\section*{Question: dissolution time of a small boride particle, and which transient correction is right?}

I have a boride particle 20 nm in diameter in silicon, and I want to dissolve it at 1100 $^\circ$C. With a steady diffusion field around the particle I get $t=r_0^2/(2sD)$, where $s=(C_{\mathrm{eq}}-C_0)/(C_p-C_{\mathrm{eq}})$. The field starts from a uniform matrix, though, so the early flux must be larger. I therefore took the flux from a sphere of fixed radius, which has an extra term $1/\sqrt{\pi Dt}$, and inserted the current radius. That gave me the factor $1-\sqrt{\pi s/2}$. My notes have $1-\sqrt{2s/\pi}$ instead. Which one is the leading correction for small $s$, and what time does it give?

\section*{Answer}

The factor in your notes is right:
\begin{equation}
t_d=\frac{r_0^2}{2sD}\left[1-\sqrt{\frac{2s}{\pi}}\,\right]\qquad (s\ll1).
\label{result}
\end{equation}
Your version treats the solute field as if the particle had had its present radius since the start. The problems below derive \eqref{result}, locate the difference, and end with your particle.

\textbf{Premises and conventions.} $C$ is the number of boron atoms per volume. The particle is an isolated sphere of radius $R(t)$, with $R(0)=r_0$ and uniform content $C_p$. The matrix starts at uniform concentration $C_0$ and stays at $C_0$ far away. At the interface it has the equilibrium value $C_{\mathrm{eq}}$, independent of $R$, so capillarity is left out and diffusion limits the rate. $D$ is constant, dissolution causes no flow of the host, and $C_0<C_{\mathrm{eq}}<C_p$. A prime on $R$ or $\rho$ is a derivative with respect to its time variable.

\subsection*{Problem 1: Equations for the shrinking sphere}

Write the interface balance and the diffusion equation in a form that shows where $s$ enters.

\textbf{Solution.} While the interface recedes by $-dR$, a layer that held $C_p$ becomes matrix with $C_{\mathrm{eq}}$. Diffusion carries off the surplus:
\begin{equation}
(C_p-C_{\mathrm{eq}})\,R'=D\left.\frac{\partial C}{\partial r}\right|_{r=R}.
\end{equation}
Set $C=C_0+(C_{\mathrm{eq}}-C_0)\,w/r$. The spherical diffusion equation then becomes the one-dimensional equation $w_t=Dw_{rr}$, with $w(R,t)=R$ and $w(r,0)=0$. Since
\begin{equation}
\left.\frac{\partial}{\partial r}\frac{w}{r}\right|_{r=R}=\frac{w_r-1}{R},
\end{equation}
the balance reads $RR'=sD\,(w_r-1)$.

Now introduce scaled quantities:
\begin{equation}
R=r_0\rho,\qquad t=\frac{r_0^2}{sD}\,\tau,\qquad r=\frac{r_0}{\sqrt s}\,x,\qquad w=r_0\,\omega .
\end{equation}
The problem becomes
\begin{equation}
\omega_\tau=\omega_{xx}\ \ (x>\sqrt s\,\rho),\qquad \omega(\sqrt s\,\rho,\tau)=\rho,\qquad \omega(x,0)=0,
\label{field}
\end{equation}
\begin{equation}
\rho\rho'=-1+\sqrt s\;\omega_x\big|_{x=\sqrt s\,\rho},\qquad \rho(0)=1 .
\label{stefan}
\end{equation}
The transient enters the rate with the factor $\sqrt s$. That is why the first correction to the time is of order $\sqrt s$ and not of order $s$.

\subsection*{Problem 2: The steady-field time}

Find $R(t)$ and the dissolution time for $s\to0$. How far does solute diffuse in that time?

\textbf{Solution.} Without the last term, \eqref{stefan} gives $\rho\rho'=-1$, so
\begin{equation}
\rho_0=\sqrt{1-2\tau},\qquad R^2=r_0^2-2sDt,\qquad t_0=\frac{r_0^2}{2sD}.
\label{steady}
\end{equation}
The particle vanishes at $\tau=1/2$. The diffusion length at that moment is
\begin{equation}
\sqrt{Dt_0}=\frac{r_0}{\sqrt{2s}} .
\end{equation}
For small $s$ it is much larger than $r_0$. The field near the particle is then close to steady, while the outer field still remembers how the radius changed. Problem 3 expresses the dissolution time through an integral over the field, and Problem 4 evaluates that integral for $s\to0$.

\subsection*{Problem 3: A balance for the dissolution time}

Show that the scaled dissolution time $\tau_d$ follows from the field present at the moment when the particle vanishes.

\textbf{Solution.} Define
\begin{equation}
m(\tau)=\int_{\sqrt s\,\rho}^{\infty}\omega\,dx .
\end{equation}
Differentiate, including the moving lower limit, and use \eqref{field} with a field that vanishes at infinity:
\begin{equation}
\frac{dm}{d\tau}=-\sqrt s\,\rho\rho'-\omega_x\big|_{x=\sqrt s\,\rho}.
\end{equation}
Equation \eqref{stefan} gives $\omega_x=(1+\rho\rho')/\sqrt s$ at the interface. Hence
\begin{equation}
\sqrt s\,\frac{dm}{d\tau}=-(1+s)\,\rho\rho'-1 .
\end{equation}
Integrate from $\tau=0$, where $m=0$ and $\rho=1$, to $\tau_d$, where $\rho=0$:
\begin{equation}
\tau_d=\frac{1+s}{2}-\sqrt s\;m(\tau_d).
\label{balance}
\end{equation}
No expansion in $s$ has been made so far. Because $m$ carries the factor $\sqrt s$, its limit for $s\to0$ is enough for the leading correction.

\subsection*{Problem 4: The field left behind}

Find $\omega$ at the moment of disappearance for $s\to0$, and from it $m$. Check that the field contains the solute of the particle.

\textbf{Solution.} I take the scaled field and its integral to converge to those of the limiting problem. There the interface sits at $x=0$ and the boundary value is the steady-field radius, $\omega_0(0,\tau)=\sqrt{1-2\tau}$. For a half-line that starts empty, the heat equation with boundary value $b(\tau)$ has the solution
\begin{equation}
\omega_0(x,\tau)=\int_0^{\tau}b(\tau')\,\frac{x}{2\sqrt\pi\,(\tau-\tau')^{3/2}}\,
\exp\!\left[-\frac{x^2}{4(\tau-\tau')}\right]d\tau' .
\end{equation}
At $\tau=1/2$ put $q=1/2-\tau'$, so that $b=\sqrt{2q}$. Then
\begin{equation}
\omega_0\!\left(x,\tfrac12\right)=\frac{x}{\sqrt{2\pi}}\int_0^{1/2}\frac{e^{-x^2/(4q)}}{q}\,dq
=\frac{x}{\sqrt{2\pi}}\,E_1\!\left(\frac{x^2}{2}\right),
\label{profile}
\end{equation}
where $E_1(y)=\int_y^\infty e^{-p}\,dp/p$. The last step uses $p=x^2/(4q)$.

With $y=x^2/2$ the integral over $x$ is
\begin{equation}
m_0=\frac1{\sqrt{2\pi}}\int_0^\infty E_1(y)\,dy=\frac1{\sqrt{2\pi}},
\label{mzero}
\end{equation}
since exchanging the order of integration gives $\int_0^\infty E_1\,dy=\int_0^\infty e^{-p}\,dp=1$.

For the solute count, return to $C$:
\begin{equation}
C-C_0=(C_{\mathrm{eq}}-C_0)\sqrt{\frac{s}{2\pi}}\;E_1\!\left(\frac{s r^2}{2r_0^2}\right).
\label{residual}
\end{equation}
Integration by parts gives $\int_0^\infty x^2E_1(x^2/2)\,dx=\tfrac23\sqrt{\pi/2}$, and therefore
\begin{equation}
4\pi\int_0^\infty r^2(C-C_0)\,dr=\frac{4\pi}{3}\,r_0^3\,(C_p-C_{\mathrm{eq}}).
\end{equation}
The particle brought in an excess $\tfrac{4\pi}{3}r_0^3(C_p-C_0)$. The two amounts differ by the factor $1+s$, so they agree in the limit $s\to0$.

\subsection*{Problem 5: The correction, and what the fixed-sphere flux misses}

Derive \eqref{result}. Then obtain your factor $1-\sqrt{\pi s/2}$ and find the step that changes the coefficient.

\textbf{Solution.} Insert \eqref{mzero} into \eqref{balance} and keep terms up to order $\sqrt s$:
\begin{equation}
\tau_d=\frac12-\sqrt{\frac{s}{2\pi}}=\frac12\left[1-\sqrt{\frac{2s}{\pi}}\,\right].
\end{equation}
Multiplication by $r_0^2/(sD)$ gives \eqref{result}.

Now the fixed sphere. For constant radius $b$ the field is
\begin{equation}
\frac{C-C_0}{C_{\mathrm{eq}}-C_0}=\frac br\,\mathrm{erfc}\!\left(\frac{r-b}{2\sqrt{Dt}}\right),
\end{equation}
and its slope at $r=b$ is $-\left(1/b+1/\sqrt{\pi Dt}\right)$. Replacing $b$ by $R(t)$ gives, in scaled form, $\rho\rho'=-1-\sqrt s\,g_{\mathrm{fix}}$ with $g_{\mathrm{fix}}=\rho/\sqrt{\pi\tau}$. To leading correction,
\begin{equation}
\tau_{\mathrm{fix}}=\frac12-\sqrt{\frac s\pi}\int_0^{1/2}\sqrt{\frac{1-2\tau}{\tau}}\,d\tau
=\frac12\left[1-\sqrt{\frac{\pi s}{2}}\,\right].
\end{equation}
This is your factor, so your integration was fine. The difference lies in the flux.

In the limiting problem of Problem 4 the boundary value steps up to 1 at the start and then falls with $\rho_0$. A unit step produces the slope $-1/\sqrt{\pi\tau}$ at $x=0$. Superposing the steps gives the extra flux $g=-\omega_x$:
\begin{equation}
g(\tau)=\frac1{\sqrt\pi}\left[\frac1{\sqrt\tau}+\int_0^\tau\frac{\rho_0'(\tau')}{\sqrt{\tau-\tau'}}\,d\tau'\right].
\label{memory}
\end{equation}
The fixed-sphere expression can be written in the same way:
\begin{equation}
g_{\mathrm{fix}}(\tau)=\frac1{\sqrt\pi}\left[\frac1{\sqrt\tau}+\int_0^\tau\frac{\rho_0'(\tau')}{\sqrt{\tau}}\,d\tau'\right].
\end{equation}
It dates every later reduction in radius back to $\tau=0$. Since $\rho_0'<0$ and $1/\sqrt{\tau-\tau'}>1/\sqrt\tau$ for $0<\tau'<\tau$, we have $g<g_{\mathrm{fix}}$ at every $0<\tau<1/2$. The fixed-sphere flux is too large, and the time it gives is too short.

Evaluating \eqref{memory} with $\rho_0'=-1/\sqrt{1-2\tau}$ and $z=\sqrt{2\tau}=\sqrt{t/t_0}$ yields
\begin{equation}
g=\sqrt{\frac2\pi}\left[\frac1z-\mathrm{artanh}\,z\right].
\end{equation}
With $d\tau=z\,dz$ this gives a second route to the coefficient:
\begin{equation}
\int_0^{1/2}g\,d\tau=\sqrt{\frac2\pi}\left[1-\int_0^1 z\,\mathrm{artanh}\,z\,dz\right]
=\sqrt{\frac2\pi}\left[1-\frac12\right]=\frac1{\sqrt{2\pi}},
\end{equation}
in agreement with $m_0$.

The formula also shows that $g$ changes sign where $z\,\mathrm{artanh}\,z=1$, at $t/t_0=$ 0.695. Before that time the fresh matrix speeds up dissolution. Afterwards the solute shed earlier, when the particle was larger, makes the flux smaller than the steady field of the current radius would give. The fixed-sphere expression stays positive throughout and misses this slowing.

The two extra fluxes nearly coincide at early times and then separate, with $g$ crossing zero at the marked time while $g_{\mathrm{fix}}$ stays above it. They are plotted in scaled form against $t/t_0$ for the limit $s\to0$, with the steady-field radius $\rho_0$ used in both.

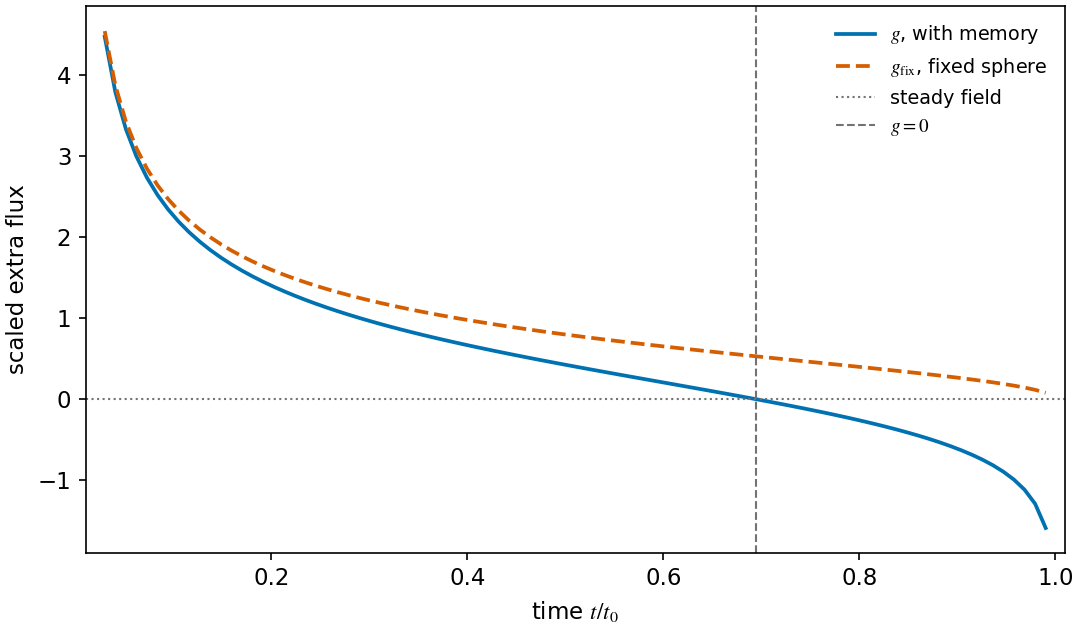

\subsection*{Problem 6: Your particle at 1100 $^\circ$C}

Take the boride particle of diameter 20 nm.
\begin{enumerate}
\item[(a)] Find $s$ and $D$ for a model of the boride and its silicon matrix.
\item[(b)] Find the dissolution time with and without the transient correction.
\item[(c)] How much excess boron is left 100 nm from the centre when the particle vanishes?
\item[(d)] How does the time change in a matrix with more dissolved boron?
\end{enumerate}

\textbf{Solution.} The concentrations and the diffusivity law below are assumed model parameters, so the times belong to this model. Assume
\begin{itemize}
\item $C_p=$ 100 nm$^{-3}$ in the particle,
\item $C_{\mathrm{eq}}=$ 0.2 nm$^{-3}$ at the interface,
\item $C_0=$ 0.05 nm$^{-3}$ in the matrix,
\item $D=D_0\,e^{-E_a/(k_BT)}$ with $D_0=$ 1 cm$^2$/s and $E_a=$ 3.5 eV.
\end{itemize}
The radius is half the diameter, $r_0=$ 10 nm.

(a) The expansion parameter is
\begin{equation}
s=\frac{C_{\mathrm{eq}}-C_0}{C_p-C_{\mathrm{eq}}},
\end{equation}
which comes to 0.150 per cent, so the expansion in $\sqrt s$ applies. At $T=$ 1373.15 K the diffusivity is $D=$ 14.3 nm$^2$/s.

(b) The steady-field time is $t_0=r_0^2/(2sD)=$ 38.9 min. The transient correction $\sqrt{2s/\pi}$ is 3.09 per cent of it, or 72.2 s. The dissolution time is therefore
\begin{equation}
t_d=\frac{r_0^2}{2sD}\left[1-\sqrt{\frac{2s}{\pi}}\,\right]=37.7\ \mathrm{min}.
\end{equation}
Your factor $1-\sqrt{\pi s/2}$ would take off 113 s instead. The ratio of the two corrections is $\pi/2$ for every $s$.

(c) The diffusion length $\sqrt{Dt_0}=r_0/\sqrt{2s}$ is 182 nm, which is larger than the distance asked for. Equation \eqref{residual} at $r=$ 100 nm gives
\begin{equation}
\frac{C-C_0}{C_{\mathrm{eq}}-C_0}=\sqrt{\frac{s}{2\pi}}\;E_1\!\left(\frac{s r^2}{2r_0^2}\right),
\end{equation}
or 3.22 per cent. The dissolved boron has spread into a dilute cloud around the former particle.

(d) Raise the assumed matrix concentration to 0.15 nm$^{-3}$ and keep everything else. Then $s$ falls by the factor 3, and the dissolution time becomes 115 min. It grows by the factor 3.04, slightly more than $s$ falls, because the bracket in \eqref{result} moves closer to 1 as $s$ decreases. As $C_0$ approaches $C_{\mathrm{eq}}$, $s$ tends to zero and the dissolution time grows without bound.